# FIFO depth for a burst between two clock domains

**Where the formula comes from.** A packet of $B$ words enters a switch core through a first-in first-out buffer (FIFO) of $D$ slots. The port writes at rate $f_w$ and the core reads at $f_r<f_w$. Put $T_w=1/f_w$, $T_r=1/f_r$ and $\rho=f_r/f_w$. The reader learns of a write after a latency $t_{\rm fwd}$, and the writer learns of a read after $t_{\rm back}$.

First treat the latencies as constants and the words as a continuous flow into an empty buffer, starting at $t=0$. Reading begins at $t_{\rm fwd}$, and news of it reaches the writer at $t_{\rm fwd}+t_{\rm back}$. The writer must therefore regard

$$f_w t-f_r\max(0,\;t-t_{\rm fwd}-t_{\rm back})$$

slots as taken. This rises until the burst ends at $t=BT_w$. If $BT_w\ge t_{\rm fwd}+t_{\rm back}$, its final value is

$$G=B\left(1-\frac{f_r}{f_w}\right)+f_r\,(t_{\rm fwd}+t_{\rm back}).\tag{1}$$

This is the general estimate of the depth. A model with clock edges fixes which latencies to insert and how to round.

**The smallest model: two counters and two delay chains.** The write pointer $W$ counts words written, and the read pointer $R$ counts words read. Each reaches the other domain through a synchroniser of $s\ge1$ register stages driven by the receiving clock. The delayed copies are $\hat W$ and $\hat R$. The premises are:

- Write edges fall at $nT_w$ and read edges at $(\theta+j)T_r$, with integers $n$ and $j$. The phase obeys $0<\theta\le1$, so $j=0$ is the first read edge after $t=0$.
- At an edge, a register takes without error the value its input held just before that edge.
- Both counters and all stages start at zero. Word $n$ is offered at write edge $n$, for $n=0,\dots,B-1$.
- The writer accepts the offered word if $W-\hat R<D$; a refusal is a stall. The reader takes one word at each of its edges at which $\hat W>R$.

Counters do not decrease, so $\hat W\le W$ and $\hat R\le R$. The two rules thus prevent both overwriting an unread word and reading an empty slot.

**A synchroniser's latency is a range.** A pointer change enters the first stage at the next receiving edge and the last stage $s-1$ edges later. It is acted on one edge after that. A decision therefore uses a sample taken $s$ edges earlier. For a receiving period $T$, the wait for the first edge is greater than zero and at most $T$, so the latency is greater than $sT$ and at most $(s+1)T$.

**Why the reader does not pause.** Suppose for now that the buffer is too deep to fill. Word 0 is read at edge $j=s$. Edge $j=s+k$ uses the sample taken at $(\theta+k)T_r$. This is later than $kT_w$, because $\theta>0$ and $T_r>T_w$, so the sample already includes word $k$. By induction word $k$ is read at

$$r_k=(\theta+s+k)\,T_r.\tag{2}$$

The forward latency of the first word, $t_{\rm fwd}=(s+\theta)T_r$, sets the whole read schedule.

**What the writer counts.** At edge $n$ the writer knows of the reads with $r_k<(n-s)T_w$, that is, with $k<\rho(n-s)-s-\theta$. With $\lceil\cdot\rceil$ and $\lfloor\cdot\rfloor$ for rounding up and down, their number is

$$C_n=\max\{0,\;\lceil\rho(n-s)-s-\theta\rceil\}.\tag{3}$$

After writing word $n$, it regards $U_n=n+1-C_n$ slots as taken. A finite buffer follows the same history up to the first edge at which $U_n>D$, and stalls there. Transfer is therefore stall-free if and only if $U_n\le D$ for every word.

**Why the last word decides.** Since $\rho<1$, $C_n$ grows by at most one per edge, so $U_n$ does not decrease. The least depth is $U_{B-1}$. Use $B-\lceil x\rceil=\lfloor B-x\rfloor$ with $x=\rho(B-1-s)-s-\theta$, for which

$$B-x=B(1-\rho)+(s+\theta)+(s+1)\rho .$$

The right side is Eq. (1) with particular latencies:

$$\boxed{D_{\min}=\min\{B,\lfloor G\rfloor\},\qquad t_{\rm fwd}=(s+\theta)T_r,\quad t_{\rm back}=(s+1)T_w.}\tag{4}$$

The return latency enters at its longest value whatever the phase. The reason is that the last write occurs at $(B-1)T_w$ and uses a sample $sT_w$ old, so reads are counted up to $BT_w-(s+1)T_w$.

**A case to count by hand.** Take a burst of $B=10$ words, and assume $\rho=2/3$ and $s=2$. The last write uses the sample taken at $t=7\,T_w$.

For $\theta=1/2$ the first three reads fall at 3.75, 5.25 and 6.75 times $T_w$, all before that sample. For $\theta=3/4$ they fall at 4.125, 5.625 and 7.125 times $T_w$, and the third misses it. Counting reads edge by edge gives:

| Write edge $n$ | $C_n$, $\theta=1/2$ | $U_n$, $\theta=1/2$ | $C_n$, $\theta=3/4$ | $U_n$, $\theta=3/4$ |
|---|---|---|---|---|
| 5 | 0 | 6 | 0 | 6 |
| 6 | 1 | 6 | 0 | 7 |
| 7 | 1 | 7 | 1 | 7 |
| 8 | 2 | 7 | 2 | 7 |
| 9 | 3 | 7 | 2 | 8 |

Equation (1) gives $G=7.83$ and $G=8.08$ for the two phases. Their integer parts are the values of $U_n$ in the last row, as Eq. (4) requires.

**What rounding for clock phase means.** Write $G=G_0+\theta$, with $G_0=B(1-\rho)+s+(s+1)\rho$. As $\theta$ runs over its range, $\lfloor G\rfloor$ steps up once, at $\theta_*=1-(G_0-\lfloor G_0\rfloor)$. The least depth that serves every phase is the value at $\theta=1$:

$$D_{\rm all}=\min\{B,\;\lfloor B(1-\rho)+(s+1)(1+\rho)\rfloor\}.\tag{5}$$

Rounding Eq. (1) up with both latencies at their longest is therefore safe. When $G\le B$, it exceeds $D_{\rm all}$ by at most one slot. One more stage in both synchronisers adds $1+\rho$ to $G$. As $\rho\to1$ at fixed $B$, the rate term $B(1-\rho)$ vanishes and the worst-phase $G$ tends to $2(s+1)$.

**Numbers for a packet.** Consider a model switch with assumed values: words of 16 bytes, $f_w=1000$ MHz, $f_r=700$ MHz and $s=2$. A packet of 1500 bytes occupies $B=94$ words. The longest latencies are $t_{\rm fwd}=4.29$ ns and $t_{\rm back}=3$ ns.

The rate term is 28.2 words and the latency term is 5.10 words. Hence $G=33.3$ and $D_{\rm all}=33$, while rounding up gives 34. A buffer of 32 slots passes the packet for $\theta<0.70$ and stalls for the other phases.

Inserting the bare chain delays $sT_r$ and $sT_w$ in Eq. (1) gives 31.6, which rounds up to 32, one slot short of $D_{\rm all}$. Rounding up thus does not replace the wait for a clock edge in the latencies.

**Why empty slots can cause a stall.** The number of words actually stored after write $n$ follows from counting the reads before $nT_w$, which replaces $n-s$ by $n$ in Eq. (3). Its peak is $\min\{B,\lfloor G-s\rho\rfloor\}$, or 31 words for this packet at $\theta=1$. The data would fit in 32 slots. The writer stalls nonetheless, because reports of freed slots are still in the return synchroniser.

**Why the depth is capped at $B$.** The inequality $G\ge B$ is equivalent to $BT_w\le t_{\rm fwd}+t_{\rm back}$. Such a burst ends before any read is reported, and it needs one slot per word. In the model switch, a packet of 64 bytes has $B=4$. Equation (1) gives 6.30 at $\theta=1$, but the least depth is 4.

How long must a burst be before it needs fewer slots than it has words? The plot shows $D_{\rm all}$, $G$ and the rate term against $B$ for the model switch, with $\rho=0.70$, $s=2$ and $\theta=1$. Up to the marked value $B=7.29$ every word needs its own slot; beyond it the depth falls below $B$ and climbs in steps as $\lfloor G\rfloor$, with $G$ a constant 5.10 slots above the rate term.

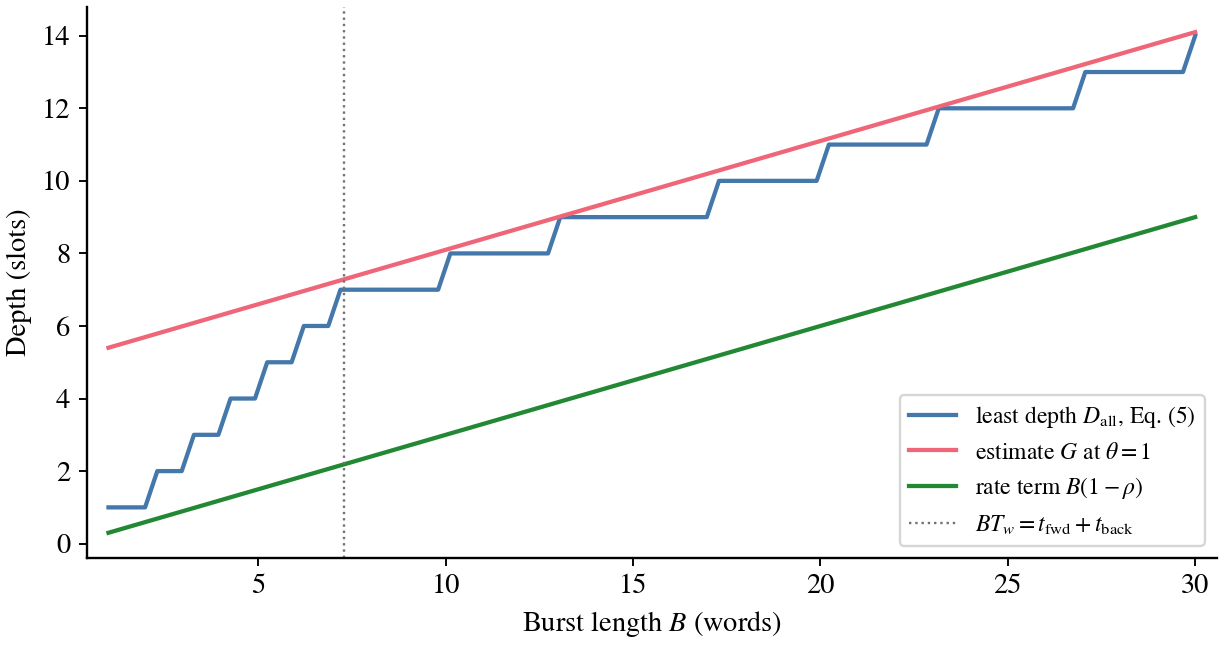

**When the next packet may start.** Equation (4) assumes an empty buffer with both pointer copies up to date. By Eq. (2) the last read occurs at $t_{\rm fwd}+(B-1)T_r$, and the writer can act on it at most $t_{\rm back}$ later. The depth $D_{\rm all}$ therefore also serves a train of $B$-word packets whose starts are at least $(B-1)T_r+t_{\rm fwd}+t_{\rm back}$ apart, with both latencies at their longest. For the 1500-byte packets of the model switch, this sufficient spacing is 140.1 ns.